# Vortex line energy and lower critical field at large κ

**Premises and conventions.** SI units are used. The superconductor is a long cylinder along $z$, held at fixed temperature in a uniform applied field $H\hat{\mathbf z}$ with $H>0$. Nothing depends on $z$, and energies are counted per unit length. The local flux density is $b\,\hat{\mathbf z}=\nabla\times\mathbf A$, and the flux quantum is $\Phi_0=h/2e$ = 2.068 × 10⁻¹⁵ T m².

The order parameter, divided by its value in the Meissner state, is $f e^{i\theta}$. The sign of $\theta$ is chosen so that the gauge-invariant phase gradient is $\mathbf Q=\nabla\theta-2\pi\mathbf A/\Phi_0$. The free energy density, measured from the field-free Meissner state, is taken in the Ginzburg–Landau form

$$w=\frac{b^2}{2\mu_0}+\frac{\mu_0H_c^2}{2}\,(1-f^2)^2+\mu_0H_c^2\xi^2\left[|\nabla f|^2+f^2Q^2\right].\tag{1}$$

Here $H_c$ is the thermodynamic critical field and $\xi$ the coherence length. With the penetration depth $\lambda$ of Problem 1, the Ginzburg–Landau parameter is $\kappa=\lambda/\xi$, and $\kappa\gg1$ throughout.

The modified Bessel functions $K_0$ and $K_1$ are positive, decay exponentially at large $x$, and obey $K_0'=-K_1$ and $(xK_1)'=-xK_0$. For $x\to0$, with Euler's constant $\gamma$,

$$K_0(x)=\ln\frac2x-\gamma+O(x^2\ln x),\qquad xK_1(x)=1+O(x^2\ln x).$$

## Problem 1. The London limit

(a) Find the supercurrent from (1), and express $H_c$ through $\lambda$ and $\xi$.

(b) Find the condition for $f\approx1$, and write $w$ for $f=1$ in terms of $b$.

**Solution.**

(a) Variation with respect to $\mathbf A$ gives Ampère's law, with a current density $\mathbf j$ equal to minus the derivative of the last term of (1) with respect to $\mathbf A$:

$$\nabla\times(b\hat{\mathbf z})=\mu_0\mathbf j=\frac{4\pi\mu_0^2H_c^2\xi^2}{\Phi_0}\,f^2\mathbf Q .$$

Set $f=1$ and take the curl. Wherever the phase is regular, $\nabla\times\mathbf Q=-2\pi b\,\hat{\mathbf z}/\Phi_0$, while the left side becomes $-\nabla^2b\,\hat{\mathbf z}$. This gives the London equation and the current,

$$\lambda^2\nabla^2b=b,\qquad \mu_0\mathbf j=\frac{\Phi_0}{2\pi\lambda^2}\,\mathbf Q,\tag{2}$$

where $\lambda^{-2}=8\pi^2\mu_0^2H_c^2\xi^2/\Phi_0^2$. Solving for $H_c$, and defining an energy per length $\varepsilon_L$, we have

$$H_c=\frac{\Phi_0}{2\sqrt2\,\pi\mu_0\lambda\xi},\qquad \varepsilon_L\equiv\frac{\Phi_0^2}{4\pi\mu_0\lambda^2}=2\pi\mu_0H_c^2\xi^2.\tag{3}$$

(b) Where $f$ varies slowly on the scale $\xi$, drop $|\nabla f|^2$ and minimise (1) with respect to $f^2$. The result is $f^2=1-\xi^2Q^2$, so $f\approx1$ requires $\xi Q\ll1$.

For $f=1$, equation (2) and $\mu_0|\mathbf j|=|\nabla b|$ give $Q=2\pi\lambda^2|\nabla b|/\Phi_0$. Inserting this in (1) yields

$$w=\frac{1}{2\mu_0}\left(b^2+\lambda^2|\nabla b|^2\right).\tag{4}$$

The first term is the field energy and the second is the kinetic energy of the supercurrent.

## Problem 2. The field of one line

In polar coordinates $(r,\varphi)$, a straight line far from the surface has the phase $\theta=n\varphi$, with $n$ a positive integer. Continue the London solution to the axis and find $b(r)$ and the total flux. Then find the region in which $f\approx1$ holds.

**Solution.** Let $\Phi(r)=2\pi rA_\varphi$ be the flux through a circle of radius $r$. Then $Q_\varphi=[n-\Phi(r)/\Phi_0]/r$. Since $\mu_0j_\varphi=-b'(r)$, the current in (2) becomes

$$-2\pi\lambda^2\,r\,b'(r)=n\Phi_0-\Phi(r).\tag{5}$$

The axially symmetric solution of the London equation that decays at large $r$ is $b=CK_0(r/\lambda)$. For $r\to0$ the left side of (5) tends to $2\pi\lambda^2C$, and the enclosed flux tends to zero. This fixes $C$:

$$b(r)=\frac{n\Phi_0}{2\pi\lambda^2}\,K_0\!\left(\frac r\lambda\right),\qquad Q_\varphi=\frac n\lambda\,K_1\!\left(\frac r\lambda\right).\tag{6}$$

Putting (6) back into (5) gives

$$\Phi(r)=n\Phi_0\left[1-\frac r\lambda K_1\!\left(\frac r\lambda\right)\right],$$

so the total flux is $n\Phi_0$.

For $r\ll\lambda$, $Q\approx n/r$, and the condition $\xi Q\ll1$ becomes $r\gg n\xi$. We therefore define the **London model** of the line as follows. A core of radius $a=p\xi$ is cut out, with $p$ independent of $\kappa$, and the line energy $\varepsilon_n$ is the integral of (4) over $r>a$. The ratio $s=a/\lambda=p/\kappa$ is small. The fraction of the flux inside the core, $1-sK_1(s)$, vanishes as $\kappa\to\infty$.

## Problem 3. Reduction to a contour integral

Turn the line energy into an integral around the core, and evaluate it.

**Solution.** Insert $|\nabla b|^2=\nabla\cdot(b\nabla b)-b\nabla^2b$ in (4) and apply the divergence theorem:

$$\varepsilon_n=\frac1{2\mu_0}\int_{r>a}b\left(b-\lambda^2\nabla^2b\right)d^2r+\frac{\lambda^2}{2\mu_0}\oint b\,\frac{\partial b}{\partial\nu}\,dl .$$

Here $\nu$ is the normal pointing out of the region of integration. The area integral vanishes by (2). The contour at large radius contributes nothing, because $b$ decays exponentially. The circle $r=a$ remains, and on it the normal points towards the axis, so that $\partial b/\partial\nu=-b'(a)$. Hence

$$\varepsilon_n=\frac{\lambda^2}{2\mu_0}\oint_{\text{core}} b\,\frac{\partial b}{\partial\nu}\,dl=-\frac{\pi\lambda^2a}{\mu_0}\,b(a)\,b'(a).\tag{7}$$

From (6), $b'(a)=-n\Phi_0K_1(s)/(2\pi\lambda^3)$, and therefore

$$\varepsilon_n=n^2\varepsilon_L\;sK_0(s)K_1(s).\tag{8}$$

One factor $n$ comes from the field at the edge of the core and the other from the current that circles it.

As a check, direct insertion of (6) in (4) gives

$$\varepsilon_n=n^2\varepsilon_L\int_s^\infty x\left(K_0^2+K_1^2\right)dx .$$

The derivative rules give $(xK_0K_1)'=-x(K_0^2+K_1^2)$, so this integral reproduces (8).

## Problem 4. The limit of large κ

(a) Find the leading term of $\varepsilon_n$ for $\kappa\to\infty$ at fixed $n$ and $p$.

(b) Decide whether the field energy or the kinetic energy supplies this term.

**Solution.**

(a) The small-argument forms, with $s=p/\kappa$, turn (8) into

$$\varepsilon_n=n^2\varepsilon_L\left[\ln\kappa+\ln\frac2p-\gamma+O(s^2\ln^2s)\right].\tag{9}$$

The choice of core radius changes the constant in the bracket and leaves the coefficient of $\ln\kappa$ unchanged. Keeping the term that grows with $\kappa$ and dropping the constant is called *logarithmic accuracy*, and is written $\simeq$ below. To this accuracy

$$\boxed{\;\varepsilon_n\simeq n^2\,\frac{\Phi_0^2}{4\pi\mu_0\lambda^2}\,\ln\kappa\;}\tag{10}$$

(b) The derivative rules give $\left[x^2(K_1^2-K_0^2)\right]'=-2xK_0^2$. The field energy outside the core is thus

$$\varepsilon_n^{\text{field}}=n^2\varepsilon_L\int_s^\infty xK_0^2\,dx=n^2\varepsilon_L\,\frac{s^2}{2}\left[K_1^2(s)-K_0^2(s)\right].\tag{11}$$

It tends to the constant $n^2\varepsilon_L/2$ as $s\to0$, so the logarithm belongs to the kinetic energy. In the range $a<r\ll\lambda$ the kinetic energy density is $(\varepsilon_L/2\pi)\,n^2/r^2$. Its integral over the annulus between $a$ and $\lambda$ is $n^2\varepsilon_L\ln(\lambda/a)$, which recovers the leading term (10).

## Problem 5. The energy of the core

The London model leaves out the region $r<a$. Restore it with the trial amplitude $f=r/a$ for $r<a$ and $f=1$ for $r>a$, keeping $b$ and $\mathbf Q$ from (6). Evaluate (1) for $a\ll\lambda$, choose the best $a$, and obtain a bound on the Ginzburg–Landau line energy.

**Solution.** By (3), the coefficient of the square bracket in (1) is $\varepsilon_L/2\pi$. Inside the core $Q\approx n/r$, so $|\nabla f|^2=1/a^2$ and $f^2Q^2\approx n^2/a^2$. Multiplied by the area $\pi a^2$, these two terms contribute $\varepsilon_L(1+n^2)/2$.

The lost condensation energy is

$$\frac{\varepsilon_L}{4\pi\xi^2}\int_0^a\left(1-\frac{r^2}{a^2}\right)^2 2\pi r\,dr=\varepsilon_L\,\frac{a^2}{12\xi^2}.$$

The field energy inside the core is the difference between $n^2\varepsilon_L/2$ and (11), and it vanishes as $s\to0$. Adding the exterior energy (9) gives

$$\frac{\varepsilon_n^{\text{trial}}}{\varepsilon_L}=n^2\left[\ln\kappa+\ln\frac2p-\gamma\right]+\frac{1+n^2}{2}+\frac{p^2}{12}.$$

The derivative with respect to $p$ is $-n^2/p+p/6$, and the second derivative is positive. The minimum therefore lies at $p=\sqrt6\,n$. This value is independent of $\kappa$, as the London model supposed. At the minimum,

$$\varepsilon_n^{\text{trial}}=\varepsilon_L\left(n^2\ln\kappa+C_n\right),\qquad C_n=n^2\left[1-\gamma+\ln\frac{2}{\sqrt6\,n}\right]+\frac12.\tag{12}$$

In the trial state the core adds a constant and leaves the coefficient of $\ln\kappa$ as in (10). For one quantum, $C_1$ = 0.720. The Ginzburg–Landau line is defined as the state that minimises the integral of (1) among axially symmetric states of given winding number. The trial state is one of these states, so (12) is an upper bound on the line energy in the limit of large $\kappa$.

## Problem 6. The lower critical field

Find the applied field at which a singly quantised line, many penetration depths from the surface, has the same Gibbs energy as the Meissner state. Express it through $H_c$ and $\kappa$.

**Solution.** A long cylinder parallel to the field has no demagnetising field. At fixed temperature and fixed $H$, equilibrium minimises

$$G=\int\left(w-Hb\right)d^2r .$$

The screening field of the surface and the field of the line both decay over the length $\lambda$. For a line deep in the sample they do not overlap, and their contributions to $G$ add. The line brings the energy $\varepsilon_n$ and the flux $n\Phi_0$, so relative to the Meissner state

$$\Delta G_n=\varepsilon_n-n\Phi_0H.\tag{13}$$

For $n=1$ this is positive below $H_{c1}=\varepsilon_1/\Phi_0$ and negative above it. Equation (10) then gives $H_{c1}$ in terms of $\lambda$ and $\kappa$. From (3),

$$\frac{H_c}{\sqrt2\,\kappa}=\frac{\Phi_0}{4\pi\mu_0\lambda\xi\kappa}=\frac{\Phi_0}{4\pi\mu_0\lambda^2},$$

and therefore

$$\boxed{\;H_{c1}=\frac{\varepsilon_1}{\Phi_0}\simeq\frac{\Phi_0}{4\pi\mu_0\lambda^2}\,\ln\kappa=\frac{H_c}{\sqrt2\,\kappa}\,\ln\kappa\;}\tag{14}$$

Since $\ln\kappa/\kappa\to0$, flux lowers the Gibbs energy at a field far below $H_c$ when $\kappa$ is large. Replacing $\ln\kappa$ by $\ln\kappa+C_1$ in (14) gives the upper bound on $H_{c1}$ that follows from (12).

## Problem 7. Why the first line carries one quantum

Show that, to logarithmic accuracy, neither (a) a line with $n\ge2$ nor (b) a group of singly quantised lines parallel to the field has a lower threshold than (14). In (b), take all separations large compared with $a$.

**Solution.**

(a) By (10) and (13), $\Delta G_n$ vanishes at

$$H_n=\frac{\varepsilon_n}{n\Phi_0}\simeq nH_{c1},$$

which is lowest for $n=1$. At any applied field, one line with $n$ quanta and $n$ widely separated single lines carry the same flux. Their Gibbs energies then differ by

$$\varepsilon_n-n\varepsilon_1\simeq n(n-1)\,\varepsilon_L\ln\kappa .\tag{15}$$

This is positive for $n\ge2$, so splitting lowers $G$.

(b) The London equation is linear, so the field of $N$ lines at positions $\mathbf r_i$ is the sum of $N$ fields $b_i$ of the form (6) with $n=1$. The contour in (7) now consists of one circle around each core.

Let $a$ be small compared with $\lambda$ and with the separations $d_{ij}$. On circle $i$ the field is then $b_i(a)+\sum_{j\ne i}b_j(\mathbf r_i)$, and by (5) the integral of $\partial b/\partial\nu$ around it is $\Phi_0/\lambda^2$. The energy of the group is

$$E=\frac{\Phi_0}{2\mu_0}\sum_i\Big[b_i(a)+\sum_{j\ne i}b_j(\mathbf r_i)\Big]=N\varepsilon_1+2\varepsilon_L\sum_{i<j}K_0\!\left(\frac{d_{ij}}{\lambda}\right),$$

where the factor 2 arises because each pair appears twice in the double sum. Subtracting $N\Phi_0H$ gives

$$\Delta G=N\Phi_0\,(H_{c1}-H)+2\varepsilon_L\sum_{i<j}K_0\!\left(\frac{d_{ij}}{\lambda}\right).$$

Each pair term is positive and falls with distance, so the lines repel. For $H<H_{c1}$ every term is positive, and the Meissner state lies below any such group. For $H>H_{c1}$ a single line already makes $\Delta G$ negative. The equilibrium mixed state therefore begins at $H_{c1}$, with widely separated, singly quantised lines.

## Problem 8. A model of Bi₂Sr₂CaCu₂O₈ with the field along c

Represent the crystal by a continuum that obeys (1), is uniform along $c$ and is isotropic in the $ab$ plane. Take a long sample with its axis and the field along $c$. Assume $\kappa$ = 100 and an in-plane penetration depth between 200 nm and 250 nm. These are assumed parameters, and the results belong to the model.

(a) Find $\xi$, $H_c$, $\varepsilon_1$ and $H_{c1}$ at both ends of the range.

(b) Compare the leading logarithm with (8) for $a=\xi$ and with the bound (12).

(c) Decide whether the equilibrium state contains lines at $\mu_0H$ = 16 mT, and whether a line with two quanta could lower $G$ there.

**Solution.**

(a) For straight lines along $c$, the currents flow in the $ab$ plane and nothing varies along $c$. Problems 1 to 7 therefore apply with the in-plane $\lambda$ and $\xi$. With $\ln\kappa$ = 4.61, equations (3), (10) and (14) give the following values.

| Quantity | $\lambda$ = 200 nm | $\lambda$ = 250 nm |
|---|---|---|
| $\xi=\lambda/\kappa$ (nm) | 2 | 2.50 |
| $\mu_0H_c$ (mT) | 582 | 372 |
| $\varepsilon_L$ (J/m) | 6.77 × 10⁻¹² | 4.33 × 10⁻¹² |
| $\varepsilon_1$ (J/m) | 3.12 × 10⁻¹¹ | 2.00 × 10⁻¹¹ |
| $H_{c1}$ (A/m) | 1.51 × 10⁴ | 9650 |
| $\mu_0H_{c1}$ (mT) | 18.9 | 12.1 |

In both columns $H_{c1}/H_c=\ln\kappa/(\sqrt2\,\kappa)$ = 0.0326. At fixed $\kappa$ both fields scale as $\lambda^{-2}$, so the two columns differ in these fields by the factor 1.56.

(b) For $a=\xi$, equation (8) gives $\varepsilon_1/\varepsilon_L$ = 4.72, which exceeds $\ln\kappa$ by 2.5 %. By (11), the field energy makes up 10.6 % of this value, and the rest is kinetic.

With the core included, (12) gives $\ln\kappa+C_1$ = 5.33, which exceeds $\ln\kappa$ by 16 %. The corresponding large-$\kappa$ upper bounds on $\mu_0H_{c1}$ are 21.9 mT for the shorter penetration depth and 14.0 mT for the longer.

(c) For $\lambda$ = 200 nm, equations (10) and (13) give $\Delta G_1$ = 4.85 × 10⁻¹² J/m. This is positive, so to logarithmic accuracy the Meissner state is the equilibrium state.

For $\lambda$ = 250 nm they give $\Delta G_1$ = −6.38 × 10⁻¹² J/m. This is negative, so the equilibrium state contains lines. The conclusion survives the inclusion of the core, because the applied field exceeds the upper bound found in (b).

Setting $H_{c1}=H$ in (14) locates the boundary between the two cases at

$$\lambda=\sqrt{\frac{\Phi_0\ln\kappa}{4\pi\mu_0H}},$$

which is 218 nm.

For the longer penetration depth, a line with two quanta has the threshold $\mu_0H_2\simeq2\mu_0H_{c1}$ = 24.2 mT. This lies above the applied field, and the threshold is higher still for shorter $\lambda$, so such a line raises $G$ throughout the assumed range. By (15), splitting it into two distant single lines releases $2\varepsilon_1$, which is 3.99 × 10⁻¹¹ J/m for the longer penetration depth.

Over the assumed range of $\lambda$, the model thus enters the mixed state through singly quantised lines, at a field $\mu_0H_{c1}$ between 12 mT and 19 mT to logarithmic accuracy.

The threshold (14) falls as $\lambda^{-2}$ and drops below the applied field of 16 mT at $\lambda$ = 218 nm, while the two-quantum threshold $\mu_0H_2$ stays above that field throughout. The figure shows both against $\lambda$ at fixed $\kappa$ = 100, together with the upper bound on $\mu_0H_{c1}$ that follows from (12). This bound crosses the applied field at 234 nm, so beyond that depth the equilibrium state contains lines even when the core energy is included.

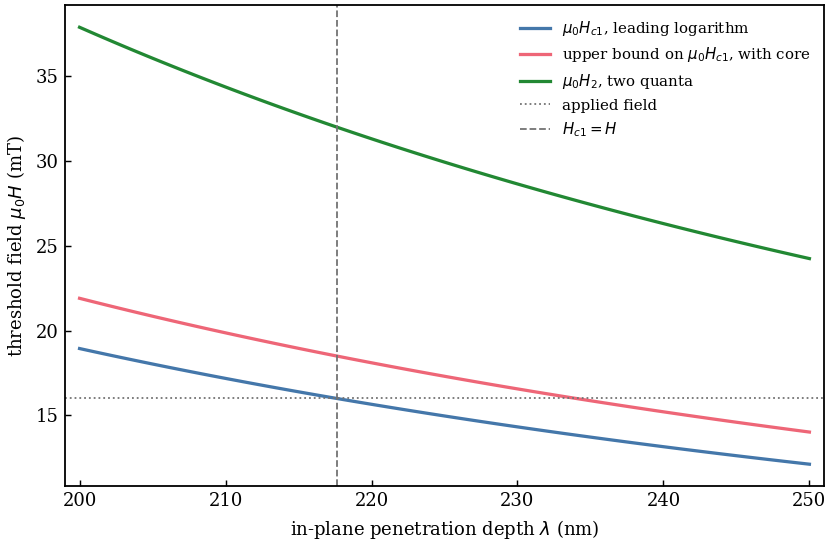

